Appendix. Probability current and norm loss in a complex potential

Conventions

A spinless, nonrelativistic particle of constant mass m and charge q is described, in SI units, by a wave function ψ(r, t) that obeys

iħ ∂ψ/∂t = Hψ,   H = (p − qA)²/(2m) + V − iW,   p = −iħ∇.   (1)

The vector potential A, the potential energy V and the absorptive potential W are prescribed real functions of position and time, and the magnetic field is B = ∇ × A. The wave function is twice differentiable in space and A is once differentiable, except at isolated singular points.

A star denotes the complex conjugate. The probability density is ρ = |ψ|², the norm is N = ∫ρ d³r, and the average of a function F of position is ⟨F⟩ = (1/N)∫Fρ d³r. Volume integrals without limits extend over all space. In vector products and in ψ(r, t) the symbol r is the position vector; elsewhere r, θ and φ are spherical coordinates, and s = r sin θ is the distance from the z axis. The elementary charge e is positive, and the magnetic quantum number is written m_ℓ to distinguish it from the mass.

Problem 1. The current in a real potential

Set A = 0 and W = 0. Find a vector field whose divergence is −∂ρ/∂t, and interpret it.

Solution. The product rule gives ∂ρ/∂t = 2 Re(ψ* ∂ψ/∂t). Insert ∂ψ/∂t = −(i/ħ)Hψ and use Re(−iζ) = Im ζ for a complex number ζ. For any Hamiltonian of the form (1) this yields

∂ρ/∂t = (2/ħ) Im(ψ* Hψ).   (2)

The potential energy contributes Vρ to ψ*Hψ, which is real and drops out. The kinetic energy leaves ∂ρ/∂t = −(ħ/m) Im(ψ*∇²ψ). In the identity

∇·(ψ*∇ψ) = |∇ψ|² + ψ*∇²ψ

the first term on the right is real, so Im(ψ*∇²ψ) is the divergence of Im(ψ*∇ψ). Hence

∂ρ/∂t + ∇·j₀ = 0,   j₀ = (ħ/m) Im(ψ*∇ψ).   (3)

By Gauss's theorem, the probability inside a fixed volume decreases at a rate equal to the outward flux of j₀ through its surface. The field j₀ is therefore a probability current density, a probability per unit area and unit time.

Problem 2. The current in a magnetic field

Keep W = 0 and admit a vector potential. Find the current density and show that it does not depend on the gauge.

Solution. Define D = ∇ − i(q/ħ)A. Then p − qA = −iħD, and the kinetic energy is −ħ²D²/(2m). Since (Dψ)* = ∇ψ* + i(q/ħ)Aψ*, the terms in A that accompany the two outer derivatives cancel in the sum (Dψ)*·Dψ + ψ* D·(Dψ). What remains is the product rule for the divergence of ψ*Dψ:

∇·(ψ*Dψ) = |Dψ|² + ψ*D²ψ.   (4)

No condition on ∇·A has been used. The term |Dψ|² is real, so (2) gives ∂ρ/∂t = −(ħ/m) ∇·Im(ψ*Dψ). Thus ∂ρ/∂t + ∇·j = 0 with

j = (ħ/m) Im(ψ*Dψ) = (ħ/m) Im(ψ*∇ψ) − (q/m)Aρ.   (5)

A gauge transformation with a smooth real function χ(r, t) is the replacement

A′ = A + ∇χ,   V′ = V − q ∂χ/∂t,   ψ′ = ψ exp(iqχ/ħ).

The gradient of the phase factor cancels the added term in A′, so that D′ψ′ = exp(iqχ/ħ) Dψ. Its time derivative supplies the added term in V′. Hence ψ′ obeys (1) with the primed potentials. The phase factor cancels in ψ′*ψ′ and in ψ′*D′ψ′, and both ρ and j are gauge invariant.

Where ρ > 0, write ψ = √ρ exp(iS) with a real phase S. Then Im(ψ*∇ψ) = ρ∇S, and (5) becomes

j = ρu,   u = (ħ∇S − qA)/m,   (6)

which defines the flow velocity u.

Problem 3. The loss of norm

Now admit W. Derive the local balance of probability and the rate of change of the norm. Apply the result to a uniform W and to an eigenfunction of H.

Solution. The term −iW adds −iWρ to ψ*Hψ, with imaginary part −Wρ. The kinetic term is treated as in Problem 2, so the current keeps the form (5), and (2) gives the continuity equation

∂ρ/∂t + ∇·j = −(2W/ħ)ρ.   (7)

Probability is removed at the local rate 2W/ħ where W > 0 and is added where W < 0.

Let N and ∫|W|ρ d³r be finite. Assume also that the flux of j vanishes through a sphere whose radius tends to infinity, and through a sphere that shrinks onto any singular point. The divergence then integrates to zero, and

dN/dt = −(2/ħ)∫Wρ d³r = −(2/ħ)⟨W⟩N.   (8)

For W = 0 the norm is conserved, whatever the time dependence of A and V. For W ≥ 0 it cannot increase. With N(0) = 1, we then interpret N(t) as the probability that the particle has not been absorbed by the time t.

If W is positive, uniform and constant in time, then ⟨W⟩ = W in every state, and (8) integrates to

N(t) = N(0) exp(−t/τ),   τ = ħ/(2W).   (9)

Next let H be independent of time, with W free to vary in space, and let ψ be a normalizable eigenfunction with eigenvalue E₀ − iΓ/2, where E₀ and Γ are real. Its time factor is exp(−iE₀t/ħ) exp(−Γt/(2ħ)), so N is proportional to exp(−Γt/ħ). Comparison with (8) gives

Γ = 2⟨W⟩.   (10)

The average is taken in the eigenfunction of the full H, and W need not be small.

Problem 4. The attenuation length

The half-space x > 0 has A = 0, V = 0 and a uniform, constant W > 0. A steady plane wave of real energy E > 0 enters through the plane x = 0 and travels toward increasing x. Find the length Λ over which its intensity ρ falls by the factor exp(−1), and bound the error of the form that Λ takes for weak absorption. Evaluate the result for an electron in a model semiconductor.

Solution. Put ψ = C exp[i(k + iκ)x − iEt/ħ] with a constant C, real k and κ, and k > 0. Equation (1) requires ħ²(k + iκ)²/(2m) = E + iW. The real and imaginary parts are

k² − κ² = 2mE/ħ²,   kκ = mW/ħ².   (11)

The second relation makes κ positive. The density is ρ = |C|² exp(−2κx), and by (6) the current along x is j = vρ with v = ħk/m. Because E is real, ρ is independent of time, and (7) reduces to v dρ/dx = −(2W/ħ)ρ. Therefore

ρ = |C|² exp(−x/Λ),   Λ = ħv/(2W) = vτ.   (12)

The second relation in (11) gives the same value for 1/(2κ). The intensity thus decays over the distance that the flow covers in the time τ of (9), and the amplitude |ψ| decays over twice that distance.

To find v, take the modulus of the complex relation between k + iκ and E + iW, which gives k² + κ² = (2m/ħ²)√(E² + W²). Add the first relation in (11). With w = W/E and the speed without absorption v₀ = √(2E/m), the result is

v = v₀ √[(1 + √(1 + w²))/2].   (13)

The inequality √(1 + y) ≤ 1 + y/2 for y ≥ 0, applied first to the inner and then to the outer root, gives v₀ ≤ v ≤ v₀(1 + w²/8). Hence

Λ₀ ≤ Λ ≤ Λ₀(1 + w²/8),   Λ₀ = ħv₀/(2W).   (14)

For weak absorption, W ≪ E, the attenuation length is Λ₀ with a relative error of at most w²/8.

Describe the model semiconductor by (1) with an assumed effective mass m = 0.2 mₑ, where mₑ is the electron mass, and let an assumed W = 5 meV represent removal of the electron from the incident wave. At an energy E = 100 meV above the band edge, the model has v₀ = 4.19 × 10⁵ m/s, τ = 65.8 fs and Λ₀ = 27.6 nm. Equation (13) gives Λ/Λ₀ − 1 = 3.123 × 10⁻⁴, below the bound w²/8 = 3.125 × 10⁻⁴.

The exact ratio Λ/Λ₀ follows the upper bound 1 + w²/8 closely at small W and falls increasingly below it as W grows. The figure shows both against W at the fixed energy E = 100 meV, together with the lower bound of (14), Λ = Λ₀. Even at W = E, the attenuation length exceeds Λ₀ by only 9.9%, where the bound allows 12.5%.

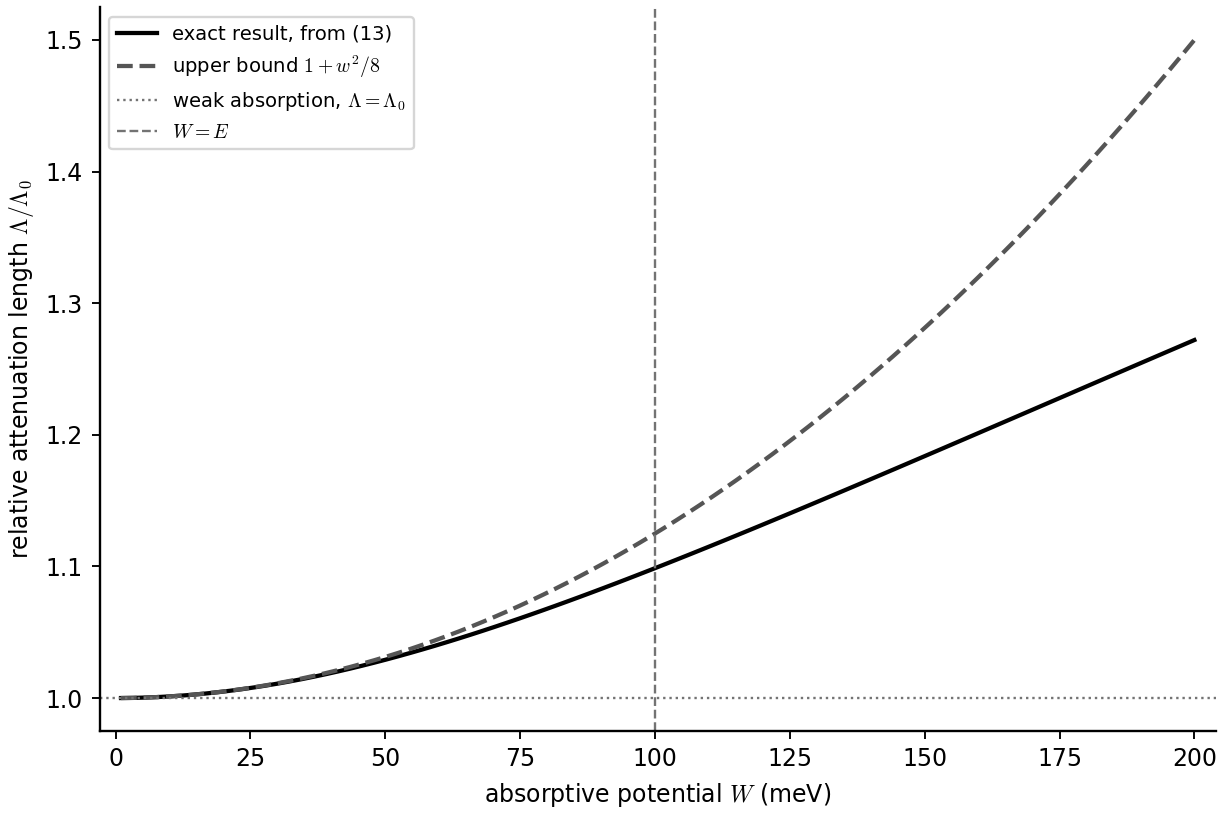

Problem 5. From the current to the magnetic moment

Equation (7) is unchanged when a divergence-free field is added to j. Show that the coupling to A singles out the form (5), and derive the magnetic moment of a state with a definite magnetic quantum number.

Solution. Let H₀ be the Hamiltonian (1) without the term −iW, and put U = ∫ψ*H₀ψ d³r. Define the electric current density J by the response δU = −∫J·δA d³r to a small change of A at fixed ψ and V. Assume that ψ falls off fast enough for surface terms to vanish and for the integrals below to converge. Integration of (4) then gives

U = ∫[ħ²|Dψ|²/(2m) + Vρ] d³r.

The change δA alters Dψ by −i(q/ħ)ψ δA. To first order it therefore alters |Dψ|² by −2(q/ħ) δA·Im(ψ*Dψ), and

δU = −q∫j·δA d³r.   (15)

Since δA is arbitrary, J = qj at each point, with j given by (5), including its divergence-free part.

A uniform change of field δB is described by δA = (δB × r)/2. With j·(δB × r) = δB·(r × j), equation (15) becomes δU = −μ·δB, where the magnetic moment is

μ = (q/2)∫r × j d³r.   (16)

Now take a uniform field along z, with z component B, in the gauge where A is azimuthal and A_φ = Bs/2. Let ψ = f(r, θ, t) exp(im_ℓφ), with an integer m_ℓ and a function f that may be complex. The azimuthal component of the gradient is (1/s) ∂/∂φ, so (5) gives

j_φ = ρ[ħm_ℓ/(ms) − qBs/(2m)].   (17)

The spherical components of j are independent of φ. The part of r × j perpendicular to z therefore rotates with φ and integrates to zero. The z component is s j_φ, and (16) yields

μ_z = N[qħm_ℓ/(2m) − q²B⟨s²⟩/(4m)].   (18)

At B = 0 the moment per unit norm is qħm_ℓ/(2m), whatever the function f.

Problem 6. The azimuthal current of hydrogen 2p

Model hydrogen as an electron, with q = −e and m = mₑ, bound to a point nucleus fixed at the origin. With the Bohr radius a₀ = 4πε₀ħ²/(mₑe²) and the Hartree energy E_h = ħ²/(mₑa₀²), the Coulomb energy is V = −E_h a₀/r. For A = 0 and W = 0, construct the 2p state with m_ℓ = +1 and find its current density.

Solution. For a constant Z with positive real part, consider

g = r sin θ exp(iφ) exp(−Zr/(2a₀)).

This has the form (x + iy)G(r), whose Laplacian is (x + iy)[d²G/dr² + (4/r) dG/dr]. Hence ∇²g = [Z²/(4a₀²) − 2Z/(a₀r)]g, and

[−ħ²∇²/(2mₑ) − ZE_h a₀/r] g = −(Z²E_h/8) g.   (19)

For Z = 1 the eigenvalue is −E_h/8, the hydrogen level −E_h/(2n²) with n = 2. The angular factor sin θ exp(iφ) is a spherical harmonic with ℓ = 1 and m_ℓ = +1, up to a constant.

The radial integrals follow from ∫₀^∞ r^ν exp(−r/a₀) dr = ν! a₀^(ν+1) for an integer ν ≥ 0. Over 0 ≤ θ ≤ π, the integrals of sin θ, sin³θ and sin⁵θ are 2, 4/3 and 16/15. Thus ∫|g|² d³r = 24a₀⁵ × (4/3) × 2π = 64πa₀⁵, and the normalized state and its density are

ψ₂ₚ = r sin θ exp(iφ) exp(−r/(2a₀))/√(64πa₀⁵),

ρ₂ₚ = r² sin²θ exp(−r/a₀)/(64πa₀⁵).   (20)

The phase depends on neither r nor θ, so j_r = j_θ = 0 by (6). Equation (17) gives

j_φ = ħρ₂ₚ/(mₑs) = ħ r sin θ exp(−r/a₀)/(64πmₑa₀⁵).   (21)

The divergence (1/s) ∂j_φ/∂φ is zero, as (7) requires for a stationary density with W = 0. Probability circulates around the z axis toward increasing φ, with the flow speed ħ/(mₑs).

Both ρ₂ₚ and j_φ are largest in the plane θ = π/2. There the density varies as r² exp(−r/a₀) and peaks at r = 2a₀, where the flow speed is 1.09 × 10⁶ m/s. The current varies as r exp(−r/a₀) and peaks at r = a₀ = 0.0529 nm. At that radius the electric current density has the magnitude eħ exp(−1)/(64πmₑa₀⁴) = 4.33 × 10¹⁵ A/m².

Problem 7. The total current and the moment of hydrogen 2p

Find the electric current that circulates around the z axis in the state (20), and obtain the magnetic moment by summing over current rings.

Solution. Count the current as positive toward increasing φ. A half-plane of constant φ has the area element r dr dθ, and the ring through this element carries dI = −e j_φ r dr dθ. With (21), the radial integral is 2a₀³ and the angular integral is 2, so

I = −eħ/(16πmₑa₀²) = −0.132 mA.   (22)

The ring has the volume 2πs r dr dθ. By (16) it contributes πs² dI to μ_z, which is its current times the area that it encloses. The radial integral is now 24a₀⁵ and the angular integral is 4/3, giving

μ_z = −[eħ/(64mₑa₀⁵)] × 24a₀⁵ × (4/3) = −eħ/(2mₑ) = −μ_B.   (23)

Here μ_B = eħ/(2mₑ) = 9.274 × 10⁻²⁴ J/T is the Bohr magneton. The result agrees with (18) for N = 1, m_ℓ = +1 and B = 0. The moment is antiparallel to the orbital angular momentum L_z = +ħ because the charge is negative.

The ratio μ_z/I is 8πa₀². A single thin loop with the same current and the same moment therefore has the radius √8 a₀ = 0.150 nm.

Problem 8. The 2p moment in a weak field

Apply a uniform field B along z, with W = 0. Find the moment through first order in B from the current, and compare it with the derivative of the energy.

Solution. In the gauge A_φ = Bs/2 one has ∇·A = 0 and A·p = BL_z/2, with L_z = −iħ ∂/∂φ. Expanding the square in (1) adds to the field-free Hamiltonian the terms

eBL_z/(2mₑ) + e²B²s²/(8mₑ).

Both commute with L_z, so the problem can be restricted to m_ℓ = +1. There the first term is the constant μ_B B, which leaves the eigenfunctions unchanged. Since ℓ ≤ n − 1, the level n = 2 contains a single state with m_ℓ = +1. In nondegenerate perturbation theory the second term changes this state at order B². Through first order in B, equations (17) and (18) can therefore be evaluated with ρ₂ₚ.

The integrals of Problem 6 give ⟨r²⟩ = (6!/4!)a₀² = 30a₀² and ⟨sin²θ⟩ = 4/5. The density is a product of a radial and an angular factor, so ⟨s²⟩ = 24a₀², and (18) becomes

μ_z = −μ_B − 6e²a₀²B/mₑ = −μ_B(1 + 12ea₀²B/ħ).   (24)

The induced moment opposes the field and comes from the term −(q/m)Aρ in (5).

Averaging the two added terms in the state (20) gives the energy through second order in B:

E(B) = −E_h/8 + μ_B B + 3e²a₀²B²/mₑ.

Its derivative reproduces (24) as μ_z = −dE/dB. At B = 10 T the linear energy shift is 5.79 × 10⁻⁴ eV and the quadratic shift is 1.48 × 10⁻⁷ eV. The induced moment is the fraction 12ea₀²B/ħ = 5.11 × 10⁻⁴ of μ_B.

Problem 9. The 2p current and moment with absorption

Return to B = 0 and add the model absorber W = ηE_h a₀/r, with a dimensionless constant η > 0. Find the eigenfunction that reduces to ψ₂ₚ for η → 0. Verify (7) and (10) for it, and give its azimuthal current and magnetic moment as functions of time.

Solution. The complex potential is V − iW = −(1 + iη)E_h a₀/r, so (19) applies with Z = 1 + iη. Writing the eigenvalue −Z²E_h/8 as E₀ − iΓ/2 gives

E₀ = −(1 − η²)E_h/8,   Γ = ηE_h/2.   (25)

The real part of Z is still 1, so the imaginary part multiplies (20) by a phase factor. With N(0) = 1,

ψ = ψ₂ₚ exp(−iηr/(2a₀)) exp(−iE₀t/ħ) exp(−Γt/(2ħ)),

ρ = ρ₂ₚ exp(−Γt/ħ).

The phase now depends on r, and (6) gives an inward flow in addition to the azimuthal one:

j_r = −[ηħ/(2mₑa₀)]ρ = −(Γa₀/ħ)ρ,   j_θ = 0,   j_φ = ħρ/(mₑs).   (26)

The azimuthal part has zero divergence. Since r²ρ varies with r as r⁴ exp(−r/a₀), the radial part gives

∇·j = (1/r²) ∂(r²j_r)/∂r = (Γ/ħ)(1 − 4a₀/r)ρ.

Adding ∂ρ/∂t = −(Γ/ħ)ρ leaves

∂ρ/∂t + ∇·j = −[4Γa₀/(ħr)]ρ = −(2W/ħ)ρ,

which is (7). For r < 4a₀ the local absorption rate 2W/ħ exceeds Γ/ħ, and for r > 4a₀ it is smaller. The radial current carries probability from the outer to the inner region, so that the density decays at the same rate everywhere.

The flux through a sphere of radius r is proportional to r⁴ exp(−r/a₀). It vanishes for r → 0 and for r → ∞, so the flux conditions of (8) are met. The radial integrals give ⟨1/r⟩ = 3!/(4! a₀) = 1/(4a₀). Hence 2⟨W⟩ = ηE_h/2 = Γ, which is (10).

The radial current neither crosses a half-plane of constant φ nor contributes to r × j. The azimuthal current (26) is (21) multiplied by N(t), so (22) and (23) become

I(t) = −[eħ/(16πmₑa₀²)] N(t),   μ_z(t) = −μ_B N(t),   N(t) = exp(−Γt/ħ).   (27)

For an assumed η = 0.001, the model has the width Γ = 13.6 meV, the lifetime ħ/Γ = 48.4 fs and the inward flow speed Γa₀/ħ = 1090 m/s. At t = 50 fs its norm is 0.356, its circulating current is −0.0469 mA and its moment is −3.30 × 10⁻²⁴ J/T. For the spinless, nonrelativistic electron bound to a fixed nucleus at B = 0, the moment per unit norm of this state is μ_z/N = −μ_B at every time and for every η > 0.